# Overlayer thickness from a photoelectron intensity ratio

## Statement

A uniform film of thickness $d$ covers a flat substrate. Let $R=I_f/I_s$ be the ratio of the film line to the substrate line in the photoelectron spectrum, and let $R_0=B_f/B_s$ be the same ratio for the two bulk materials. If electrons of both lines have the same attenuation length $L$ in the film, then

$$d = L\cos\theta\,\ln\!\left(1+\frac{R}{R_0}\right),$$

where $\theta$ is the emission angle measured from the surface normal. The inverse form is

$$R=R_0\left(e^{d/\ell}-1\right),\qquad \ell=L\cos\theta .$$

The smallest model that shows this result exactly has a film of one emitting sheet. It is solved first, then extended to several sheets and to a continuous film. The numbers are for a model oxide on silicon, with an assumed thickness of 1 to 6 nm and with the Si 2p lines of oxide and substrate excited by Al K-alpha radiation.

## Premises and conventions

1. The film is flat and uniform, its boundary with the substrate is sharp, and nothing covers it.
2. Electrons travel in straight lines. A path of length $s$ in the film transmits the fraction $e^{-s/L}$ into the line. The length $L$ is the same for film and substrate electrons.
3. The X-ray flux is the same at every depth that contributes.
4. The film line and the substrate line are separated in the spectrum. Each intensity is the area of its line after subtraction of the background.
5. $B_f$ is the signal of an endlessly thick piece of film material and $B_s$ that of the bare substrate. Both are taken at the same $\theta$, flux and analyser setting as $I_f$ and $I_s$.
6. The angle satisfies $0\le\theta<90^\circ$.

A layer of thickness $a$ is crossed along a path $a/\cos\theta$. Its transmission is therefore

$$q=e^{-a/\ell},\qquad 0<q<1 .$$

The attenuation length inside the substrate may differ from $L$. It enters $B_s$, and through it $R_0$.

## Smallest model: a film of one sheet

Let the film be a single sheet of thickness $a$ with its emitting atoms on the upper face. Uncovered, the sheet delivers the signal $s_f$. The substrate delivers $B_s$ when bare and $qB_s$ when covered by the sheet. Hence

$$I_f=s_f,\qquad I_s=qB_s .$$

The bulk film material is an endless stack of such sheets. The sheet with $j$ others above it contributes $s_fq^j$, so that

$$B_f=s_f\sum_{j=0}^{\infty}q^j=\frac{s_f}{1-q}.$$

The film signal is thus $I_f=(1-q)B_f$, and the measured ratio is

$$R=\frac{(1-q)B_f}{qB_s}=R_0\,\frac{1-q}{q}.$$

Adding 1 to $R/R_0$ gives

$$1+\frac{R}{R_0}=\frac1q=e^{a/\ell},\qquad \ell\ln\!\left(1+\frac{R}{R_0}\right)=a .$$

The formula returns the thickness of the single sheet, with no expansion in $a/\ell$. The signal $s_f$ and the structure of the substrate have cancelled.

## Several sheets, with numbers

For $N$ sheets the film signal is a finite geometric sum, and the substrate signal crosses all $N$ sheets:

$$I_f=s_f\sum_{j=0}^{N-1}q^j=s_f\,\frac{1-q^N}{1-q},\qquad I_s=q^NB_s .$$

Division by the bulk signals gives $I_f/B_f=1-q^N$ and $I_s/B_s=q^N$. Therefore

$$1+\frac{R}{R_0}=q^{-N}=e^{Na/\ell},$$

and the formula returns $d=Na$.

For numbers, let the substrate also be a stack of sheets, with thickness $b$, attenuation length $L_s$ and signal $s_s$ per uncovered sheet. With $p=e^{-b/(L_s\cos\theta)}$, the same sum gives

$$B_s=\frac{s_s}{1-p},\qquad R_0=\frac{s_f}{s_s}\,\frac{1-p}{1-q}.$$

The assumed parameters are:

| Parameter | Assumed value |
|---|---|
| attenuation length in the film, $L$ | 3.5 nm |
| attenuation length in the substrate, $L_s$ | 3.0 nm |
| film sheet thickness, $a$ | 1 nm |
| substrate sheet thickness, $b$ | 0.5 nm |
| signal ratio per sheet, $s_f/s_s$, at every angle | 0.9 |

At normal emission one film sheet transmits $q=$ 0.751, and the bulk ratio is $R_0=$ 0.556. At 60° the corresponding values are 0.565 and 0.586. The next table gives the ratios $R=I_f/I_s$ from the sheet sums and the thickness that the formula returns, with $R_0$ taken at the angle of each measurement.

| $N$ | $R$ at 0° | $R$ at 60° | $d$ from 0° (nm) | $d$ from 60° (nm) |
|---|---|---|---|---|
| 1 | 0.184 | 0.452 | 1 | 1 |
| 2 | 0.429 | 1.25 | 2 | 2 |
| 3 | 0.754 | 2.67 | 3 | 3 |
| 4 | 1.19 | 5.18 | 4 | 4 |
| 5 | 1.76 | 9.62 | 5 | 5 |
| 6 | 2.53 | 17.5 | 6 | 6 |

Both angles return $Na$ in every row.

How does the intensity ratio grow with the film thickness at the two emission angles? The plot shows the inverse form $R=R_0(e^{d/\ell}-1)$ as curves and the sheet sums of the table as points, for $L=$ 3.5 nm and with $R_0=$ 0.556 at 0° and 0.586 at 60°. The points lie on the curves, and the ratio rises more steeply at 60°, where the same film gives a larger $R$.

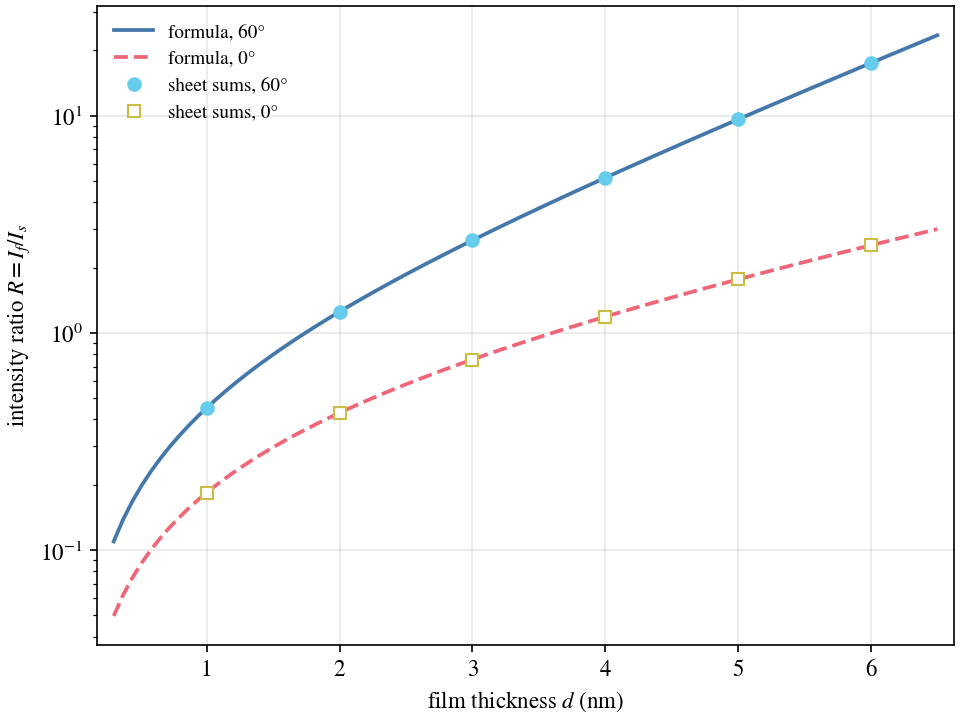

## Comparison with the continuous film

Now let the emitters fill the film evenly, with uncovered signal $g_f$ per unit thickness. At depth $z$ the transmission to the surface is $e^{-z/\ell}$. The film and its bulk reference deliver

$$I_f=g_f\int_0^d e^{-z/\ell}\,dz=g_f\ell\left(1-e^{-d/\ell}\right),\qquad B_f=g_f\int_0^\infty e^{-z/\ell}\,dz=g_f\ell .$$

The substrate signal is $I_s=e^{-d/\ell}B_s$. Consequently

$$\frac{R}{R_0}=\frac{1-e^{-d/\ell}}{e^{-d/\ell}}=e^{d/\ell}-1,$$

which is the general statement. It coincides with the one-sheet result for $a=d$ and with the $N$-sheet result for $Na=d$.

The two descriptions differ in the absolute signals. For equal emitter density, $s_f=g_fa$, and the bulk signal of the sheets exceeds that of the continuous material by the factor

$$\frac{B_f^{\text{sheets}}}{B_f^{\text{cont}}}=\frac{a/\ell}{1-e^{-a/\ell}} .$$

At normal emission the model gives 1.15 for this factor. The film signal carries the same factor when $d=Na$, so it cancels in $I_f/B_f$. The thickness formula is therefore the same in both descriptions.

## Consequences

**Equal normalised signals.** The ratio $R$ equals $R_0$ when $e^{d/\ell}=2$, that is, at $d=\ell\ln2$. For the assumed $L$ and a continuous film at normal emission, this thickness is 2.43 nm.

**Several angles.** Rearranging the statement gives

$$\ln\!\left(1+\frac{R}{R_0}\right)=\frac{d}{L}\,\frac1{\cos\theta}.$$

Under the premises, the left side plotted against $1/\cos\theta$ is a straight line through the origin with slope $d/L$. Such a plot determines $d/L$; a value of $L$ is needed to obtain $d$.

**Reference at the same angle.** Refine the sheets at fixed emitter densities by replacing $a$ and $b$ with $xa$ and $xb$ and letting $x\to0$. Since $s_f/s_s$ stays fixed,

$$R_0\;\to\;\frac{s_f}{s_s}\,\frac{b\,L}{a\,L_s}.$$

The factor $\cos\theta$ cancels in this limit. With the assumed parameters the limit is 0.525. For the assumed sheets of finite thickness, $R_0$ depends on the angle, as its values 0.556 and 0.586 show.

Suppose that the two-sheet film is measured at 60° but evaluated with $R_0$ from normal emission. The formula then returns 2.06 nm instead of 2 nm. The result is too large because the inserted $R_0$ is too small.

**Unequal attenuation lengths.** Keep $L$ for the film line, but let the substrate line have the length $L'$ in the film. With $T=e^{-d/\ell}$ and $T'=e^{-d/(L'\cos\theta)}$,

$$I_f=(1-T)B_f,\qquad I_s=T'B_s,\qquad 1+\frac{R}{R_0}=1+\frac{1-T}{T'} .$$

This equals $1/T$ if and only if $T'=T$, hence $L'=L$. For an assumed $L'=$ 3.6 nm and a film of 4 nm at normal emission, the formula with $L$ returns 3.92 nm. The weaker attenuation of the substrate line makes the film appear thinner.

**Errors of the inputs.** Differentiating the statement at fixed $L$ and $\theta$ gives, to first order,

$$\delta d=\ell\,\frac{R}{R_0+R}\left(\frac{\delta R}{R}-\frac{\delta R_0}{R_0}\right)
=\ell\left(1-e^{-d/\ell}\right)\left(\frac{\delta R}{R}-\frac{\delta R_0}{R_0}\right).$$

The second form follows from $R/R_0=e^{d/\ell}-1$. Relative errors of $R$ and $R_0$ thus have equal weight and opposite sign. At normal emission, an error of 1% in $R$ changes the model thickness by 0.00870 nm for one sheet and by 0.0287 nm for six sheets.

At fixed $R/R_0$ and $\theta$, the thickness is proportional to $L$. A relative error of $L$ therefore passes unchanged into $d$:

$$\frac{\delta d}{d}=\frac{\delta L}{L}.$$